Dear Marta,

The radius of the contact under your silicon tip, the indentation, and the tension at which the tip comes off all follow from linear elasticity and one energy balance. Below I derive the Johnson–Kendall–Roberts (JKR) relations, take their Hertz limit, obtain the Derjaguin–Muller–Toporov (DMT) limit from its own premises, and put in numbers for your polystyrene film, the layer on the wafer that you want to use as a resist.

## Premises and conventions

1. The tip end is a paraboloid of height $r^2/2R$ at distance $r$ from its axis, and the film surface is flat. The contact is a disc of radius $a\ll R$.
2. Tip and film are isotropic, linearly elastic and frictionless, and each responds as a half-space. With Young moduli $E_i$ and Poisson ratios $\nu_i$,
$$\frac1{E^*}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2}.$$
3. Separating unit area of contact reversibly costs the work $w$. For JKR the attraction has zero range, so no force acts outside the disc.
4. The load $F$ is positive when it presses the tip into the film. The indentation $\delta$ is the approach of the two bodies, counted from the first touch of the undeformed surfaces.

Let $u(r)$ be the sum of the surface displacements of the two bodies, positive when the surfaces recede from each other. The gap is then $h=r^2/2R-\delta+u$. Inside the disc it vanishes, so
$$u(r)=\delta-\frac{r^2}{2R},\qquad r<a. \tag{1}$$

## Step 1: the flat punch

By Boussinesq's solution, a point force $Q$ produces $u=Q/(\pi E^*t)$ at distance $t$ along the surface. Consider the pressure
$$p_b(r)=\frac{E^*}{\pi\sqrt{b^2-r^2}},\qquad r<b .$$
To find its displacement at a point at radius $r$, use polar coordinates $(t,\varphi)$ centred on that point. The area element $t\,dt\,d\varphi$ cancels the $1/t$, which leaves
$$u(r)=\frac1{\pi^2}\int d\varphi\int\frac{dt}{\sqrt{b^2-r^2\sin^2\varphi-(t+r\cos\varphi)^2}} .$$

**Inside, $r<b$.** The integral over $t$ runs from 0 to the rim and equals $\pi/2-\arcsin\!\big(r\cos\varphi/\sqrt{b^2-r^2\sin^2\varphi}\big)$. The arcsine changes sign under $\varphi\to\pi-\varphi$ and drops out over the full circle. What remains is $2\pi\cdot\pi/2=\pi^2$, so $u=1$.

**Outside, $r>b$.** A ray that meets the disc crosses a full chord and contributes $\pi$. Such rays fill an angle $2\arcsin(b/r)$, so $u=(2/\pi)\arcsin(b/r)$.

Thus $p_b$ is the pressure of a flat punch of radius $b$ pushed in by unit displacement. Its load is
$$\int_0^b p_b\,2\pi r\,dr=2E^*b. \tag{2}$$

## Step 2: Hertz contact as a sum of flat punches

Superpose punches of radius $b$ from 0 to $a$, each with displacement $(2b/R)\,db$. The displacement at $r<a$ is
$$u(r)=\int_r^a\frac{2b}{R}\,db+\frac2\pi\int_0^r\frac{2b}{R}\arcsin\frac br\,db .$$
The first term is $(a^2-r^2)/R$. With $x=b/r$ and $\int_0^1x\arcsin x\,dx=\pi/8$, the second is $r^2/2R$. The sum is $a^2/R-r^2/2R$, which has the form (1). Hence this is a solution for the paraboloid, with
$$\delta_H=\frac{a^2}{R},\qquad F_H=\int_0^a2E^*b\,\frac{2b}{R}\,db=\frac{4E^*a^3}{3R}. \tag{3}$$

## Step 3: the general contact at given $a$ and $\delta$

Keep the disc radius at $a$ and withdraw the tip by a distance $s$. Inside the disc the displacement changes by the constant $-s$, which is the flat punch with amplitude $-s$. By linearity,
$$\delta=\frac{a^2}{R}-s,\qquad F=\frac{4E^*a^3}{3R}-2E^*a\,s. \tag{4}$$
Summing the pressures as well gives
$$p(r)=\frac{2E^*}{\pi R}\sqrt{a^2-r^2}-\frac{E^*s}{\pi\sqrt{a^2-r^2}},$$
so for $s>0$ the rim is under tension.

The sign of $s$ is fixed by the gap outside. Write $\delta_H$ and the outer displacement as integrals over the punches, and use the result of Step 2 for a disc of radius $r$, which reads $r^2/2R=\int_0^r(2b/R)\,(2/\pi)\arccos(b/r)\,db$. Then for $r>a$
$$h(r)=\frac{4}{\pi R}\int_a^r b\arccos\frac br\,db+\frac{2s}{\pi}\arccos\frac ar. \tag{5}$$
Since $\arccos(b/r)\le\arccos(a/r)$ in the integral,
$$h(r)\le\frac2\pi\arccos\frac ar\left[\frac{r^2-a^2}{R}+s\right].$$
For $s<0$ the bracket is negative close to the rim and the bodies would overlap. Therefore $s\ge0$.

## Step 4: elastic energy

The elastic energy depends on the final state, so I may compute it along a convenient path. First load the tip as in Hertz contact up to radius $a$:
$$\int F_H\,d\delta_H=\int_0^a\frac{4E^*b^3}{3R}\,\frac{2b}{R}\,db=\frac{8E^*a^5}{15R^2}.$$
Then withdraw by $s$ at fixed radius, against the force (4). Together,
$$U=\frac{8E^*a^5}{15R^2}-\frac{4E^*a^3}{3R}\,s+E^*a\,s^2,\qquad s=\frac{a^2}{R}-\delta. \tag{6}$$

Now differentiate with respect to $a$ at fixed $\delta$, where $\partial s/\partial a=2a/R$:
$$\frac{\partial U}{\partial a}=\frac{8E^*a^4}{3R^2}-\frac{4E^*a^2s}{R}+E^*s^2+\frac{2a}{R}\left(-\frac{4E^*a^3}{3R}+2E^*as\right)=E^*s^2. \tag{7}$$
The terms in $a^4$ cancel, and so do those in $a^2s$.

## Step 5: energy balance

Forming the disc releases the energy $\pi a^2w$. At fixed $\delta$ no external work is done, so equilibrium requires $U-\pi a^2w$ to be stationary in $a$:
$$E^*s^2=2\pi wa\quad\Rightarrow\quad s=\sqrt{\frac{2\pi wa}{E^*}} .$$
Insert this in (4):
$$\boxed{\;\delta=\frac{a^2}{R}-\sqrt{\frac{2\pi wa}{E^*}}\;},\qquad F=\frac{4E^*a^3}{3R}-\sqrt{8\pi wE^*a^3}. \tag{8}$$

To solve for $a$, set $P=\pi wR$ and $X=\sqrt{4E^*a^3/3R}$. Then $8\pi wE^*a^3=6PX^2$, and the load equation becomes a quadratic,
$$X^2-\sqrt{6P}\,X-F=0,\qquad X=\tfrac12\left(\sqrt{6P}\pm\sqrt{6P+4F}\right). \tag{9}$$
Since $X^2=F+\sqrt{6P}\,X$, the upper sign gives
$$\boxed{\;a^3=\frac{3R}{4E^*}\left[F+3\pi wR+\sqrt{6\pi wRF+(3\pi wR)^2}\,\right]\;} \tag{10}$$
Step 6 shows that this is the stable branch at fixed load.

## Step 6: where the tip comes off

When the tip moves by $\Delta$, a cantilever of stiffness $k$ with its base held changes the load by an amount of size $k\Delta$. The limit $k\to0$ is fixed load. The limit $k\to\infty$, with finite changes of load, is fixed displacement.

**Fixed load.** The energy to minimise is $U-\pi a^2w-F\delta$. At given $a$ it is quadratic in $\delta$ with curvature $2E^*a>0$, and its minimum over $\delta$ is the load relation in (4). After this minimisation, its slope in $a$ is $E^*s^2-2\pi wa$ with $s=(X^2-F)/(2E^*a)$. Multiplied by the positive factor $4E^*a^2$, the slope is
$$\left(X^2-F-\sqrt{6P}\,X\right)\left(X^2-F+\sqrt{6P}\,X\right).$$
At equilibrium with $s>0$ the second factor is positive. The energy therefore has a minimum where the first factor increases with $X$, that is for $X>\sqrt{6P}/2$. This selects the upper sign in (9). The branch ends at $X^2=3P/2$, where
$$F=-\tfrac32\,\pi wR. \tag{11}$$
For a still more negative $F$ both factors are positive at every $a>0$. The energy then falls as the disc shrinks, and the contact closes.

**Fixed displacement.** The slope is again $E^*s^2-2\pi wa$, now with $s=a^2/R-\delta$. For $s>0$ it has the sign of
$$\frac{a^2}{R}-\sqrt{\frac{2\pi wa}{E^*}}-\delta .$$
An equilibrium is stable where this increases with $a$:
$$\frac{2a}{R}>\frac12\sqrt{\frac{2\pi w}{E^*a}}\quad\Longleftrightarrow\quad a^3>\frac{\pi wR^2}{8E^*}.$$
At the end point $X^2=P/6$, so
$$F=\frac P6-\sqrt{6P\cdot\frac P6}=-\tfrac56\,\pi wR. \tag{12}$$
There $s=4a^2/R$, and $\delta=-3a^2/R$ is the smallest value that (8) allows. Below it the slope is positive for every $a>0$ and the contact closes.

A stiff lever thus passes stably through the largest tension, $\tfrac32\pi wR$, and loses contact later, when the tension has dropped to $\tfrac56\pi wR$. If you read the tension at the moment of separation, you must know which control applies before you convert it to $w$.

## Step 7: the Hertz limit

Set $w=0$ in (8) and (10) at $F\ge0$:
$$a^3=\frac{3RF}{4E^*},\qquad\delta=\frac{a^2}{R}.$$
These are the relations (3).

## Step 8: the DMT limit

Here premise 3 is replaced. The attraction acts outside the disc over a finite range, and its tractions are taken not to deform the surfaces, which keep the Hertz shape. For definiteness let the attractive stress be $\sigma_0$ where the gap is below $h_0$ and zero beyond, so that $w=\sigma_0h_0$.

The gap is (5) with $s=0$, and it grows with $r$. The attraction therefore fills a ring $a<r<c$ with $h(c)=h_0$. Outside the disc the Hertz displacement is
$$u(r)=\frac2\pi\int_0^a\frac{2b}{R}\arcsin\frac br\,db,$$
which is positive and decreases from $a^2/2R$ at the rim. With $h=r^2/2R-a^2/R+u$ this confines the ring:
$$2Rh_0+a^2\le c^2\le2Rh_0+2a^2 .$$
The attractive force $F_s=\pi\sigma_0(c^2-a^2)$ then obeys
$$2\pi wR\le F_s\le2\pi wR\left(1+\frac{a^2}{2Rh_0}\right). \tag{13}$$
When $a^2/(2Rh_0)\to0$, the force tends to $2\pi wR$. The Hertz pressure must balance the load plus this attraction, so
$$\frac{4E^*a^3}{3R}=F+2\pi wR,\qquad\delta=\frac{a^2}{R}. \tag{14}$$
This is Hertz contact with $F$ replaced by $F+2\pi wR$. Its left side cannot be negative, so contact ends at $F=-2\pi wR$.

**A consistency check for JKR.** Suppose the same attraction of range $h_0$ acts across the JKR gap. By (5), $h(c)\ge(2s/\pi)\arccos(a/c)$, so for $h_0<s$
$$\frac ca\le\frac1{\cos(\pi h_0/2s)}. \tag{15}$$
The ring shrinks onto the rim as $h_0/s\to0$, in agreement with the zero range of premise 3.

## Numbers for your tip

Take a rounded silicon tip with $R=$ 1000 nm, pressed on the film with $F=$ 200 nN.

**Silicon.** The compiled elastic constants (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. I model the tip as an isotropic solid with the Voigt averages $\kappa=(C_{11}+2C_{12})/3$ and $G=(C_{11}-C_{12}+3C_{44})/5$ of the bulk and shear moduli. From $E=9\kappa G/(3\kappa+G)$ and $\nu=(3\kappa-2G)/(6\kappa+2G)$,
$$\frac{E}{1-\nu^2}=\frac{4G(3\kappa+G)}{3\kappa+4G},$$
which is 174 GPa.

**Film.** For the polystyrene I use a model polymer, deep enough to count as a half-space, with an assumed Young modulus of 3 GPa and an assumed Poisson ratio of 0.33. The work of adhesion is assumed to be 0.1 J/m², and the range of the attraction 0.3 nm.

Premise 2 then gives $E^*=$ 3.30 GPa, and the film supplies 98.1 percent of the compliance $1/E^*$. The unit of adhesive force is $\pi wR=$ 314 nN. Equations (8), (10), (11) and (14) yield:

| Model | $a$ (nm) | $\delta$ (nm) | Tension at pull-off, fixed load (nN) |
|---|---|---|---|
| Hertz, $w=0$ | 35.7 | 1.27 | 0 |
| DMT | 57.3 | 3.28 | 628 |
| JKR | 80.1 | 2.52 | 471 |

At fixed displacement the JKR contact separates at a tension of 262 nN, with $\delta=$ −1.56 nm.

The tension peaks at a contact radius of 47.5 nm, where the contact ends at fixed load, and falls as the disc shrinks further to 22.8 nm, where it ends at fixed displacement. The curve is the JKR equilibrium load from (8) against $a$, with $R=$ 1000 nm, $w=$ 0.1 J/m² and $E^*=$ 3.30 GPa held fixed.

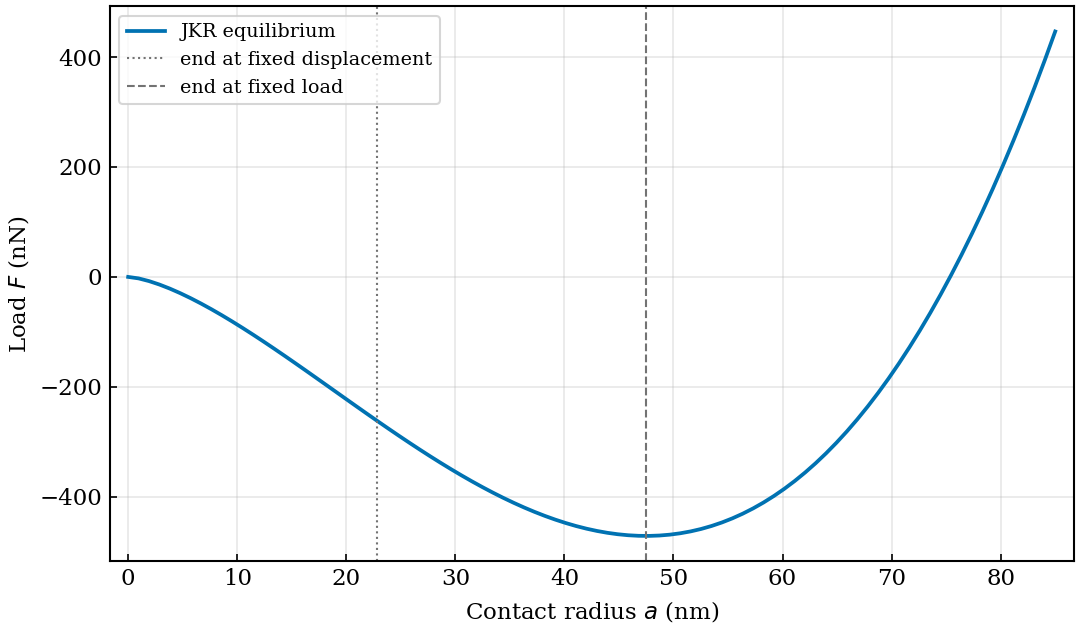

Which row belongs to this model film? For DMT the quantity $a^2/(2Rh_0)$ in (13) is 5.47. It exceeds one, so the bound does not secure the adhesive force $2\pi wR$. For JKR, $s$ grows with $a$, so (15) is weakest at the smallest stable contact. Even there the attractive ring is at most 2.6 percent of the contact radius wide. The JKR row is the one consistent with its premises, and under the load above its contact radius is less than a tenth of $R$, as premise 1 asks.

Yours,
Jonas